Dear colleague,

A kinetic Monte Carlo run of leakage through a trap chain gives you a number of transferred electrons and an elapsed time. Their ratio is the current, and the rates of the chain fix how far that current scatters from run to run. For a one-way chain with step rates $G_1,\dots,G_n$ and at most one electron inside, I derive below
\begin{equation}
I=\frac{q}{\sum_{i=1}^{n}1/G_i},\qquad
\frac{\delta I}{I}\simeq\sqrt{\frac{f}{M}},\qquad
f=\frac{\sum_{i=1}^{n}1/G_i^{2}}{\left(\sum_{i=1}^{n}1/G_i\right)^{2}},
\label{eq:claim}
\end{equation}
where $M\gg1$ is the number of transferred electrons and $\delta I$ is the standard error of the simulated current.

\textbf{Premises and conventions.} The chain has $n\ge2$ steps and therefore $n-1$ traps. Step 1 fills the first trap from the cathode, steps $2$ to $n-1$ carry the electron from trap to trap, and step $n$ delivers it to the anode. I use three premises.

\begin{enumerate}
\item Transport is one-way: every reverse rate is zero.
\item The chain holds at most one electron: step 1 can occur when all traps are empty, and is blocked otherwise.
\item Once step $i$ is possible, it waits a random time $\tau_i$ with an exponential distribution of constant rate $G_i>0$. All waiting times are independent.
\end{enumerate}

The symbol $G_i$ is a rate in events per unit time, not a conductance. The charge $q$ is the positive elementary charge, and $I$ is the magnitude of the long-time mean current. The clock starts with an empty chain.

\textbf{One step.} Under these premises the chain has $n$ states: empty, or occupied at one of the $n-1$ traps. Each state has a single possible exit. The simulation therefore never chooses between events; it draws a number $u$, uniform between 0 and 1, and advances the clock by
\begin{equation}
\tau_i=-\frac{\ln u}{G_i}.
\label{eq:draw}
\end{equation}
This rule gives the required distribution, because $\tau_i>t$ means $u<e^{-G_it}$, which has probability $e^{-G_it}$. The probability density is thus $G_ie^{-G_it}$, and its first two moments are
\begin{equation}
\langle\tau_i\rangle=\int_0^\infty t\,G_ie^{-G_it}\,dt=\frac1{G_i},\qquad
\langle\tau_i^2\rangle=\int_0^\infty t^2G_ie^{-G_it}\,dt=\frac2{G_i^2}.
\end{equation}
The variance follows by subtraction:
\begin{equation}
\operatorname{Var}\tau_i=\frac{2}{G_i^2}-\frac1{G_i^2}=\frac1{G_i^2}.
\label{eq:onestep}
\end{equation}

\textbf{One electron.} A cycle runs from one empty chain to the next. By premises 1 and 2 it contains each step exactly once, in order, so its duration is $T=\tau_1+\dots+\tau_n$. Means add. Variances add as well, since independence makes every covariance between different steps vanish. Hence
\begin{equation}
\mu\equiv\langle T\rangle=\sum_{i=1}^{n}\frac1{G_i},\qquad
\sigma^2\equiv\operatorname{Var}T=\sum_{i=1}^{n}\frac1{G_i^2}.
\label{eq:cycle}
\end{equation}
With these two symbols the factor in \eqref{eq:claim} reads $f=\sigma^2/\mu^2$: it is the squared relative spread of the time taken by one electron.

\textbf{The current.} Let $t_m$ be the time at which the $m$th electron reaches the anode, and let $N(t)$ be the number of arrivals up to time $t$. Successive cycles are independent and identically distributed, and $t_m$ is the sum of the first $m$ of them. By the definition of $N$,
\begin{equation}
t_{N(t)}\le t<t_{N(t)+1}.
\end{equation}
For $N(t)\ge1$, division by $N(t)$ gives
\begin{equation}
\frac{t_{N(t)}}{N(t)}\le\frac{t}{N(t)}<\frac{t_{N(t)+1}}{N(t)+1}\,\frac{N(t)+1}{N(t)}.
\end{equation}
Every cycle is finite, so $N(t)$ grows without bound as $t\to\infty$. The law of large numbers, which requires a finite mean $\mu$, then sends both outer expressions to $\mu$. The middle one must follow, and
\begin{equation}
I=\lim_{t\to\infty}\frac{qN(t)}{t}=\frac q\mu=\frac{q}{\sum_i1/G_i}.
\label{eq:current}
\end{equation}
The count may be taken at either electrode: the numbers of electrons that have left the cathode and reached the anode differ by at most one, which adds at most $q/t$ to the mean current.

The occupation probabilities give the same result independently. Let $p_i$ be the stationary probability of the state from which step $i$ starts. In a stationary one-way cycle the same particle flow $J$ passes through every step, so $p_iG_i=J$. The probabilities sum to one, which gives $J\sum_i1/G_i=1$, and $I=qJ$ is \eqref{eq:current} again. This route also yields
\begin{equation}
p_i=\frac{1/G_i}{\mu},\qquad f=\sum_{i=1}^{n}p_i^2 .
\label{eq:occup}
\end{equation}
The error factor is therefore the sum of the squared fractions of time that the chain spends waiting for its different steps.

\textbf{Stopping after a fixed number of electrons.} Suppose that you stop the run at the arrival of electron number $M$. The simulated current is
\begin{equation}
\hat I=\frac{qM}{t_M}.
\end{equation}
The time $t_M$ is a sum of $M$ independent cycles, so its mean is $M\mu$ and its variance is $M\sigma^2$. Its relative standard deviation is
\begin{equation}
\frac{\sqrt{M\sigma^2}}{M\mu}=\sqrt{\frac fM}.
\label{eq:time}
\end{equation}
This holds for every $M\ge1$. The current contains the reciprocal of the time, and this is where large $M$ enters. Define the relative deviation of the elapsed time,
\begin{equation}
\varepsilon=\frac{t_M-M\mu}{M\mu},\qquad\langle\varepsilon\rangle=0,\qquad\langle\varepsilon^2\rangle=\frac fM.
\end{equation}
Since $I=q/\mu$, the relative deviation of the current is
\begin{equation}
\frac{\hat I}{I}-1=\frac{1}{1+\varepsilon}-1=-\frac{\varepsilon}{1+\varepsilon}.
\end{equation}
Multiply both sides by $\sqrt M$. The cycles have finite variance, so the central limit theorem turns $\sqrt M\,\varepsilon$ into a normal variable of mean zero and variance $f$ as $M\to\infty$. In the same limit the denominator $1+\varepsilon$ tends to one in probability. By Slutsky's theorem the quotient has the same limiting distribution as its numerator, and the minus sign leaves a symmetric distribution unchanged:
\begin{equation}
\sqrt M\left(\frac{\hat I}{I}-1\right)\longrightarrow\mathcal N(0,f).
\label{eq:clt}
\end{equation}
The relative standard error $\delta I/I$ in \eqref{eq:claim} is the width $\sqrt f$ of this limiting normal distribution, divided by $\sqrt M$.

\textbf{Stopping after a fixed time.} You may instead fix the duration $t$ and count $N(t)$. The error formula survives this change. For a real number $x$, let $m$ be the smallest integer that is not below
\begin{equation}
\frac t\mu+x\,\sigma\sqrt{\frac{t}{\mu^3}} .
\end{equation}
Fewer than $m$ electrons have arrived at time $t$ exactly when the $m$th arrival is still to come. Therefore
\begin{equation}
P\bigl(N(t)<m\bigr)=P(t_m>t)=P\left(\frac{t_m-m\mu}{\sigma\sqrt m}>\frac{t-m\mu}{\sigma\sqrt m}\right).
\end{equation}
The choice of $m$ gives $t-m\mu=-x\sigma\sqrt{t/\mu}$ up to a bounded rounding term, while $\sqrt m$ divided by $\sqrt{t/\mu}$ tends to one. The right-hand threshold thus tends to $-x$. The variable on the left of the inequality tends to a standard normal one, so the probability tends to that of a standard normal variable exceeding $-x$, which by symmetry is the probability of its lying below $x$. The count is then asymptotically normal with centre $t/\mu$ and width $\sigma\sqrt{t/\mu^3}$, and its relative width is
\begin{equation}
\frac{\sigma\sqrt{t/\mu^3}}{t/\mu}=\sqrt{\frac{\sigma^2}{\mu t}}=\sqrt{\frac{f}{t/\mu}} .
\label{eq:fixedtime}
\end{equation}
Here $t/\mu$ is the expected count to leading order, and $N(t)\mu/t\to1$ lets you replace it by the observed count $M$. Both stopping rules lead to the same $\sqrt{f/M}$.

\textbf{What the factor can be.} Because the $p_i$ sum to one,
\begin{equation}
\sum_{i=1}^{n}\left(p_i-\frac1n\right)^2=f-\frac2n+\frac1n=f-\frac1n\ge0 .
\end{equation}
Also, every $p_i$ lies strictly between 0 and 1, so $p_i^2<p_i$ and $f<1$. Together,
\begin{equation}
\frac1n\le f<1 .
\label{eq:bounds}
\end{equation}
The lower bound is reached when all $p_i$ are equal, which by \eqref{eq:occup} means equal rates. The upper bound is approached when one step is so slow that its $p_i$ tends to one. The Poisson estimate $1/\sqrt M$ corresponds to $f=1$, so it overstates the error of every chain treated here.

The bounds \eqref{eq:bounds} are illustrated by the figure, which shows $f$ for chains of 2, 4 and 8 steps in which step 1 has the rate $G_1$ and all other steps share the rate $G$. Each curve has its minimum $1/n$ at equal rates, $G/G_1=1$, and climbs towards the Poisson value 1 as step 1 becomes the slow one. The longer the chain, the slower step 1 must be to bring $f$ close to 1.

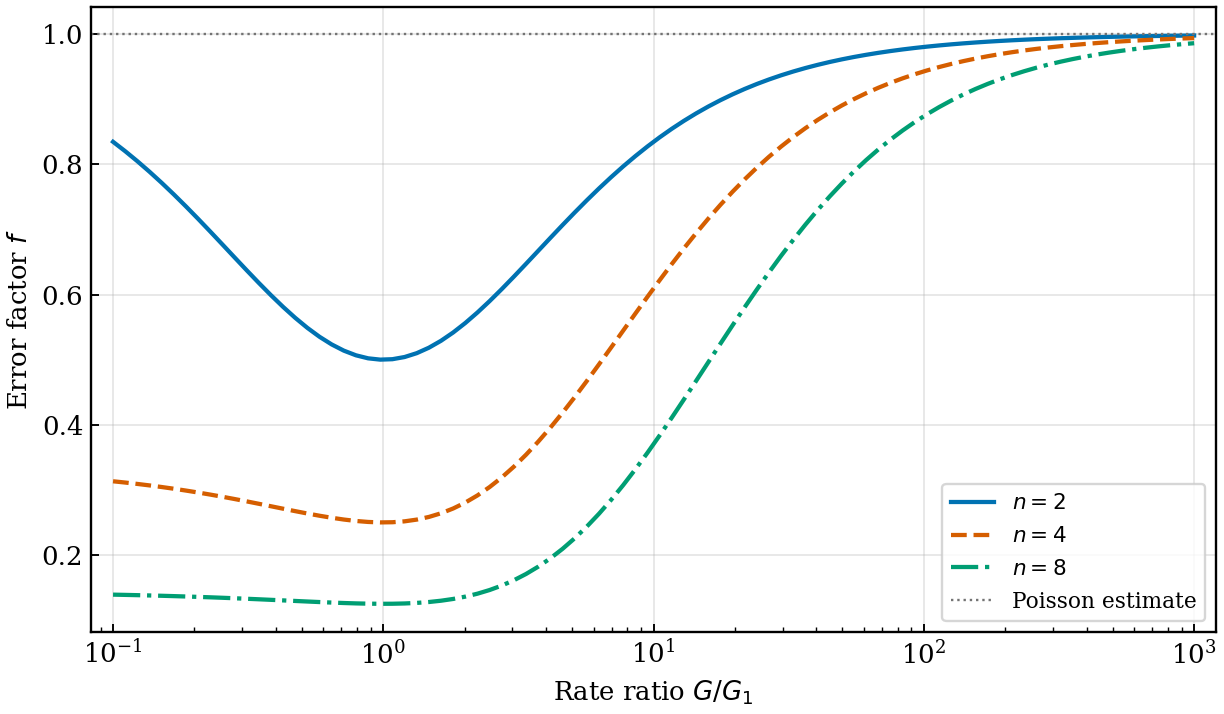

The formula also plans the run. A relative error $\delta$ requires
\begin{equation}
M=\frac{f}{\delta^2}
\label{eq:plan}
\end{equation}
electrons and $nM=nf/\delta^2$ drawn waiting times. By \eqref{eq:bounds} the latter number is at least $1/\delta^2$, and it equals $1/\delta^2$ for equal rates, whatever the length of the chain.

The scatter comes from the drawn times alone. If you advance the clock by the mean $1/G_i$ instead of by \eqref{eq:draw}, then $t_M=M\mu$ and $\hat I=I$ for every $M$. Such a run gives the mean current without statistical error, and it no longer contains the counting fluctuations described by $f$.

\textbf{Equal rates at finite $M$.} For $G_i=G$ the sums are $\mu=n/G$ and $\sigma^2=n/G^2$, so
\begin{equation}
I=\frac{qG}{n},\qquad f=\frac1n,\qquad \frac{\delta I}{I}\simeq\frac1{\sqrt{nM}} .
\label{eq:equal}
\end{equation}
This case can be checked without a limit. The elapsed time is now a sum of $K=nM$ independent exponential times of the same rate, and has the gamma density
\begin{equation}
\frac{G^Kt^{K-1}e^{-Gt}}{(K-1)!}.
\end{equation}
For $K>2$ its inverse moments are
\begin{equation}
\left\langle\frac1{t_M}\right\rangle=\frac{G}{K-1},\qquad
\left\langle\frac1{t_M^2}\right\rangle=\frac{G^2}{(K-1)(K-2)} .
\end{equation}
Since $\hat I/I=K/(Gt_M)$, the mean squared relative deviation from the true current is
\begin{equation}
\left\langle\left(\frac{\hat I}{I}-1\right)^2\right\rangle
=\frac{K^2}{(K-1)(K-2)}-\frac{2K}{K-1}+1
=\frac{K+2}{(K-1)(K-2)} .
\label{eq:exact}
\end{equation}
Multiplied by $K$, the last expression tends to one as $K\to\infty$. The root mean square error thus approaches $1/\sqrt K=1/\sqrt{nM}$, in agreement with \eqref{eq:equal}.

\textbf{A four-step chain in Al$_2$O$_3$.} Take a model film of corundum with three identical traps in a row along the $c$ axis. Neighbouring traps, and each electrode and its nearest trap, are one lattice constant $c=$ 1.2991 nm apart (compiled value, Lallet 2009). The film is then $4c=$ 5.20 nm thick. The field is $F=$ 0.2 V/nm and the temperature is 300 K. All four forward steps have the assumed rate $G=$ 1000 s$^{-1}$, and the electrode steps are assumed to have no reverse process.

First, consider the reverse hops between traps. The traps are taken as equally deep at zero field, so a forward hop lowers the electron energy by $qFc$. Detailed balance gives the ratio of reverse to forward rate as
\begin{equation}
\rho=\exp\left(-\frac{qFc}{k_BT}\right),
\end{equation}
which is 4.32 × 10⁻⁵ here. To find its effect, let $s_j$ be the mean time to get from trap $j$ to the next site for the first time. Trap 1 has no reverse exit, so $s_1=1/G$. From a later trap the electron leaves after a mean time $1/[G(1+\rho)]$, and with probability $\rho/(1+\rho)$ it goes back and must repeat the previous passage and then its own:
\begin{equation}
s_j=\frac{1}{G(1+\rho)}+\frac{\rho}{1+\rho}\,(s_{j-1}+s_j)
\quad\Longrightarrow\quad
s_j=\frac1G+\rho\,s_{j-1}.
\end{equation}
Adding the filling time $1/G$ to $s_1+s_2+s_3$ gives a mean cycle of $(4+2\rho+\rho^2)/G$. The reverse hops lengthen the cycle by the fraction $(2\rho+\rho^2)/4=$ 2.16 × 10⁻⁵.

Now set $\rho=0$ and use the one-way result. The mean cycle lasts $\mu=4/G=$ 4 ms, and the current of one chain is
\begin{equation}
I=\frac{qG}{4},
\end{equation}
that is, 4.01 × 10⁻¹⁷ A. The error factor is $f=1/4$. For a run of $M=$ 10000 transferred electrons, \eqref{eq:equal} gives a relative standard error of 0.500 \%, or 2.00 × 10⁻¹⁹ A. The Poisson estimate would be 1 \%, twice as large. The fractional lengthening of the cycle by reverse hops is less than a hundredth of the relative standard error, so the one-way premise suffices for this run. The run covers a mean simulated time of 40 s; with the same four rates, a target error of 1 \% would need, by \eqref{eq:plan}, $M=$ 2500 electrons.